# Two-centre overlap integrals of Slater orbitals

## Conventions and result

Two nuclei $a$ and $b$ lie a distance $R>0$ apart. The orbitals are real, normalised Slater functions with positive exponents:

$$
1s=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r},\qquad 
2p_u=\sqrt{\frac{\zeta^5}{\pi}}\,u\,e^{-\zeta r},
$$

where $u$ is a Cartesian coordinate measured from the orbital's own nucleus. For the $2p\pi$ pair, both $u$ axes are parallel to each other and perpendicular to the bond. For the facing $2p\sigma$ pair, each $u$ axis points at the other nucleus, so the positive lobes face each other. Reversing one of these axes reverses the sign of the $\sigma$ overlap.

Define

$$
p=\tfrac12(\zeta_a+\zeta_b)R,\qquad t=\frac{\zeta_a-\zeta_b}{\zeta_a+\zeta_b},
$$

$$
A_n(p)=\int_1^\infty \xi^n e^{-p\xi}\,d\xi,\qquad 
B_n(q)=\int_{-1}^{1}\eta^n e^{-q\eta}\,d\eta .
$$

The overlap of two $1s$ orbitals is

$$
S_{1s,1s}=\frac{p^3}{4}(1-t^2)^{3/2}\left[A_2(p)B_0(pt)-A_0(p)B_2(pt)\right].
$$

For equal exponents, $t=0$ and $p=\zeta R$, and the three overlaps are

$$
\begin{aligned}
S_{1s}&=e^{-p}\left(1+p+\frac{p^2}{3}\right),\\
S_\pi&=e^{-p}\left(1+p+\frac{2p^2}{5}+\frac{p^3}{15}\right),\\
S_\sigma&=e^{-p}\left(-1-p-\frac{p^2}{5}+\frac{2p^3}{15}+\frac{p^4}{15}\right).
\end{aligned}
$$

## First derivation: spheroidal coordinates

Let $r_a$ and $r_b$ be the distances from the nuclei, and set

$$
\xi=\frac{r_a+r_b}{R},\qquad \eta=\frac{r_a-r_b}{R},
$$

with $1\le\xi<\infty$, $-1\le\eta\le1$ and azimuth $0\le\varphi<2\pi$. The volume element is

$$
dV=\left(\frac R2\right)^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi .
$$

**The $1s$ pair.** Since $r_a=R(\xi+\eta)/2$ and $r_b=R(\xi-\eta)/2$,

$$
\zeta_a r_a+\zeta_b r_b=p\xi+pt\eta .
$$

The exponents are $\zeta_a=p(1+t)/R$ and $\zeta_b=p(1-t)/R$, so $(\zeta_a\zeta_b)^{3/2}=p^3(1-t^2)^{3/2}/R^3$. The azimuthal integral gives $2\pi$, and therefore

$$
S_{1s,1s}=\frac{p^3}{4}(1-t^2)^{3/2}
\int_1^\infty\! d\xi\int_{-1}^{1}\! d\eta\,(\xi^2-\eta^2)e^{-p\xi-pt\eta}.
$$

Separating the two terms of $\xi^2-\eta^2$ gives the stated formula. The auxiliary integrals follow by integration by parts:

$$
\begin{aligned}
A_0&=\frac{e^{-p}}p,\qquad
A_2=e^{-p}\left(\frac1p+\frac2{p^2}+\frac2{p^3}\right),\\
A_4&=e^{-p}\left(\frac1p+\frac4{p^2}+\frac{12}{p^3}+\frac{24}{p^4}+\frac{24}{p^5}\right),\\
B_0(q)&=\frac{2\sinh q}{q},\qquad
B_2(q)=\frac{2\sinh q}{q}-\frac{4\cosh q}{q^2}+\frac{4\sinh q}{q^3}.
\end{aligned}
$$

Inserting them with $q=pt$ gives, for $t\ne0$,

$$
S_{1s,1s}=\frac{(1-t^2)^{3/2}e^{-p}}{t^2}
\left[\cosh pt+t\sinh pt-(1-t^2)\frac{\sinh pt}{pt}\right].
$$

At $t=0$ the defining integrals give $B_0=2$ and $B_2=2/3$. Hence

$$
S_{1s}=\frac{p^3}{4}\left(2A_2-\frac23A_0\right)
=e^{-p}\left(1+p+\frac{p^2}{3}\right).
$$

**The $2p\pi$ pair.** With $x$ perpendicular to the bond,

$$
x^2=\left(\frac R2\right)^2(\xi^2-1)(1-\eta^2)\cos^2\varphi .
$$

The azimuthal integral of $\cos^2\varphi$ is $\pi$. The $\eta$ integral is

$$
\int_{-1}^{1}(1-\eta^2)(\xi^2-\eta^2)\,d\eta=\frac43\xi^2-\frac4{15}.
$$

After multiplication by $\xi^2-1$ and by the prefactor $p^5/2^5$,

$$
S_\pi=\frac{p^5}{8}\left(\frac{A_4}{3}-\frac{2A_2}{5}+\frac{A_0}{15}\right).
$$

The $1/p$ terms in the bracket cancel, and the bracket equals

$$
e^{-p}\left(\frac{8}{15p^2}+\frac{16}{5p^3}+\frac8{p^4}+\frac8{p^5}\right),
$$

which gives the stated $S_\pi$.

**The facing $2p\sigma$ pair.** The coordinate from $a$ toward $b$ is $R(1+\xi\eta)/2$, and the coordinate from $b$ toward $a$ is $R(1-\xi\eta)/2$. Their product is $(R/2)^2(1-\xi^2\eta^2)$. The azimuthal factor is $2\pi$, so

$$
S_\sigma=\frac{p^5}{16}\int_1^\infty\! d\xi\,e^{-p\xi}
\int_{-1}^{1}\! d\eta\,(1-\xi^2\eta^2)(\xi^2-\eta^2).
$$

The inner integral is $-\frac23\xi^4+\frac{12}5\xi^2-\frac23$, whence

$$
\begin{aligned}
S_\sigma&=\frac{p^5}{8}\left(-\frac{A_4}{3}+\frac{6A_2}{5}-\frac{A_0}{3}\right)\\
&=\frac{p^5e^{-p}}8\left(\frac8{15p}+\frac{16}{15p^2}-\frac8{5p^3}-\frac8{p^4}-\frac8{p^5}\right).
\end{aligned}
$$

Multiplying out gives the stated $S_\sigma$.

## Second derivation: Fourier transforms

Use the convention $F(\mathbf k)=\int f(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. For square-integrable real functions, Parseval's theorem gives

$$
\int f(\mathbf r)g(\mathbf r-\mathbf R)\,d^3r
=\int\frac{d^3k}{(2\pi)^3}\,F(\mathbf k)^*G(\mathbf k)e^{-i\mathbf k\cdot\mathbf R}.
$$

**The $1s$ pair with unequal exponents.** The transform of $e^{-\zeta r}/r$ is

$$
\frac{4\pi}{k}\int_0^\infty e^{-\zeta r}\sin kr\,dr=\frac{4\pi}{k^2+\zeta^2}.
$$

For $\zeta_a\ne\zeta_b$, use the partial fraction

$$
\frac1{(k^2+\zeta_a^2)(k^2+\zeta_b^2)}
=\frac1{\zeta_a^2-\zeta_b^2}
\left(\frac1{k^2+\zeta_b^2}-\frac1{k^2+\zeta_a^2}\right).
$$

Fourier inversion then yields

$$
J=\int\frac{e^{-\zeta_a r_a}}{r_a}\frac{e^{-\zeta_b r_b}}{r_b}\,dV
=\frac{4\pi}{R}\,\frac{e^{-\zeta_bR}-e^{-\zeta_aR}}{\zeta_a^2-\zeta_b^2}.
$$

Each derivative $-\partial/\partial\zeta$ removes one factor $1/r$. Therefore

$$
S_{1s,1s}=\frac{(\zeta_a\zeta_b)^{3/2}}{\pi}
\frac{\partial^2J}{\partial\zeta_a\partial\zeta_b}.
$$

With $D=\zeta_a^2-\zeta_b^2$, the differentiation gives

$$
S_{1s,1s}=\frac{8(\zeta_a\zeta_b)^{3/2}}{D^2}
\left[\zeta_ae^{-\zeta_bR}+\zeta_be^{-\zeta_aR}
-\frac{4\zeta_a\zeta_b}{RD}\left(e^{-\zeta_bR}-e^{-\zeta_aR}\right)\right].
$$

Now substitute $D=4p^2t/R^2$ and $\zeta_a\zeta_b=p^2(1-t^2)/R^2$. The result is the hyperbolic expression obtained from $A_n$ and $B_n$, so the general $1s$ formula is recovered.

**Equal exponents.** Define, for $n\ge2$,

$$
G_n(R)=\int\frac{d^3k}{(2\pi)^3}\frac{e^{i\mathbf k\cdot\mathbf R}}{(k^2+\zeta^2)^n}.
$$

Differentiating the transform of $e^{-\zeta r}/r$ with respect to $\zeta$ shows that $e^{-\zeta r}$ has the transform $8\pi\zeta/(k^2+\zeta^2)^2$. Inversion gives $G_2=e^{-\zeta R}/(8\pi\zeta)$. The definition also gives

$$
G_{n+1}=-\frac1{2n\zeta}\frac{\partial G_n}{\partial\zeta}.
$$

Three applications, written with $p=\zeta R$, produce

$$
\begin{aligned}
G_3&=\frac{e^{-p}}{2^5\pi\zeta^3}(1+p),\\
G_4&=\frac{e^{-p}}{2^6\pi\zeta^5}\left(1+p+\frac{p^2}3\right),\\
G_5&=\frac{5e^{-p}}{2^9\pi\zeta^7}\left(1+p+\frac{2p^2}5+\frac{p^3}{15}\right).
\end{aligned}
$$

The $1s$ overlap is $(\zeta^3/\pi)(8\pi\zeta)^2G_4$, which is the stated $S_{1s}$.

For the $2p$ orbitals, multiplication by $u$ becomes $i\,\partial/\partial k_u$. The transform of $ue^{-\zeta r}$ is therefore $-2^5\pi i\zeta k_u/(k^2+\zeta^2)^3$. For parallel axes the overlap is

$$
S_{uu}=-\frac{\zeta^5}{\pi}(2^5\pi\zeta)^2
\frac{\partial^2G_6}{\partial R_u^2}.
$$

For $n\ge3$, integration by parts in $\mathbf k$ has no surface contribution and gives

$$
\nabla_{\mathbf R}G_n=-\frac{\mathbf R}{2(n-1)}G_{n-1}.
$$

Perpendicular to the bond, $R_u=0$ after differentiation, so $-\partial^2G_6/\partial R_u^2=G_5/10$. This gives

$$
S_\pi=\frac{\zeta^5}{\pi}(2^5\pi\zeta)^2\frac{G_5}{10},
$$

which is the stated $\pi$ formula. Along the bond, a second use of the gradient relation gives

$$
-\frac{\partial^2G_6}{\partial R_u^2}=\frac{G_5}{10}-\frac{R^2G_4}{80}.
$$

The facing convention reverses the sign of the parallel overlap. Consequently,

$$
S_\sigma=-S_\pi+\frac{p^2}{5}S_{1s}.
$$

Insertion of $S_\pi$ and $S_{1s}$ reproduces the $\sigma$ polynomial.

## Signs and a model calculation

As $p\to0$, $S_{1s}$ and $S_\pi$ tend to $1$, while $S_\sigma$ tends to $-1$: two facing $2p$ functions brought to one centre are negatives of each other. The coefficients of the $\sigma$ polynomial change sign once. By Descartes' rule it has one positive root, at $p=$ 2.513. The overlap is negative below this root and positive above it.

The plot below shows the three equal-exponent overlaps against $p=\zeta R$, with the root of $S_\sigma$ at $p=$ 2.513 marked. While $S_{1s}$ and $S_\pi$ fall steadily from $1$, $S_\sigma$ rises from $-1$ through zero to a maximum and then decays, remaining above the other two at large $p$.

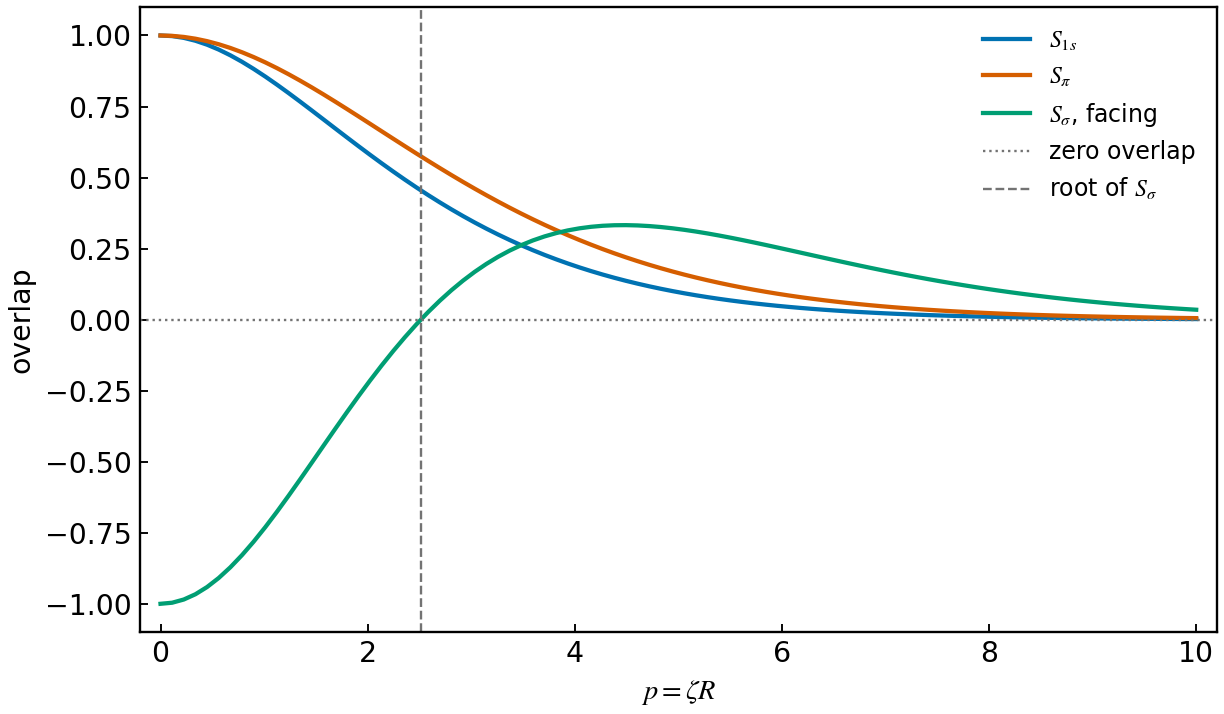

Consider model N–H and N–N pairs for a nitrogen–hydrogen process plasma. The assumed exponents, in units of $a_0^{-1}$, are 6.7 for N $1s$, 1.0 for H $1s$ and 1.9 for N $2p$. The assumed distances are 0.10 nm for N–H and 0.11 nm for N–N.

| Model pair | $p$ | $t$ | Overlap |
|---|---:|---:|---:|
| N $1s$, H $1s$ | 7.28 | 0.740 | 0.0694 |
| N $2p\pi$, N $2p\pi$ | 3.95 | 0 | 0.295 |
| N $2p\sigma$, N $2p\sigma$, facing | 3.95 | 0 | 0.315 |

In this model the facing $\sigma$ overlap exceeds the $\pi$ overlap. With the same $2p$ exponent, the $\sigma$ overlap vanishes at 0.0700 nm, a shorter distance than the assumed N–N separation.

The unequal-exponent formula also isolates the effect of a compact core. For fixed $\zeta_b$ and $R$, as $\zeta_a\to\infty$,

$$
\left(\frac{\zeta_a}{\zeta_b}\right)^{3/2}S_{1s,1s}\longrightarrow8e^{-\zeta_bR}.
$$

The distance dependence in this limit is that of the diffuse orbital at the core's position. For the model N–H pair, the limiting form $8(\zeta_b/\zeta_a)^{3/2}e^{-\zeta_bR}$ gives 0.0697, beside 0.0694 from the full formula.

## What each route assumes

Both routes assume the stated Slater functions, positive exponents, $R>0$ and the stated axis directions. The three polynomial formulas also assume equal exponents. Neither derivation uses a Hamiltonian or orthogonality between the orbitals.

The spheroidal route assumes that the two-centre integrand can be written as a polynomial in $\xi$ and $\eta$ times $e^{-p\xi-pt\eta}$. Absolute convergence permits the integrals to be taken successively. Equal exponents enter this route directly by setting $t=0$.

The Fourier route assumes Parseval's theorem and Fourier inversion, whose conditions the exponentially decaying functions used here satisfy. It also differentiates integrals with respect to exponents and $\mathbf R$. Integrable bounds on the differentiated integrands justify these steps while the exponents stay in a closed interval of positive values. The partial fraction requires $\zeta_a\ne\zeta_b$; continuity of the overlap integral supplies its value at $\zeta_a=\zeta_b$, in agreement with the separate calculation through $G_4$.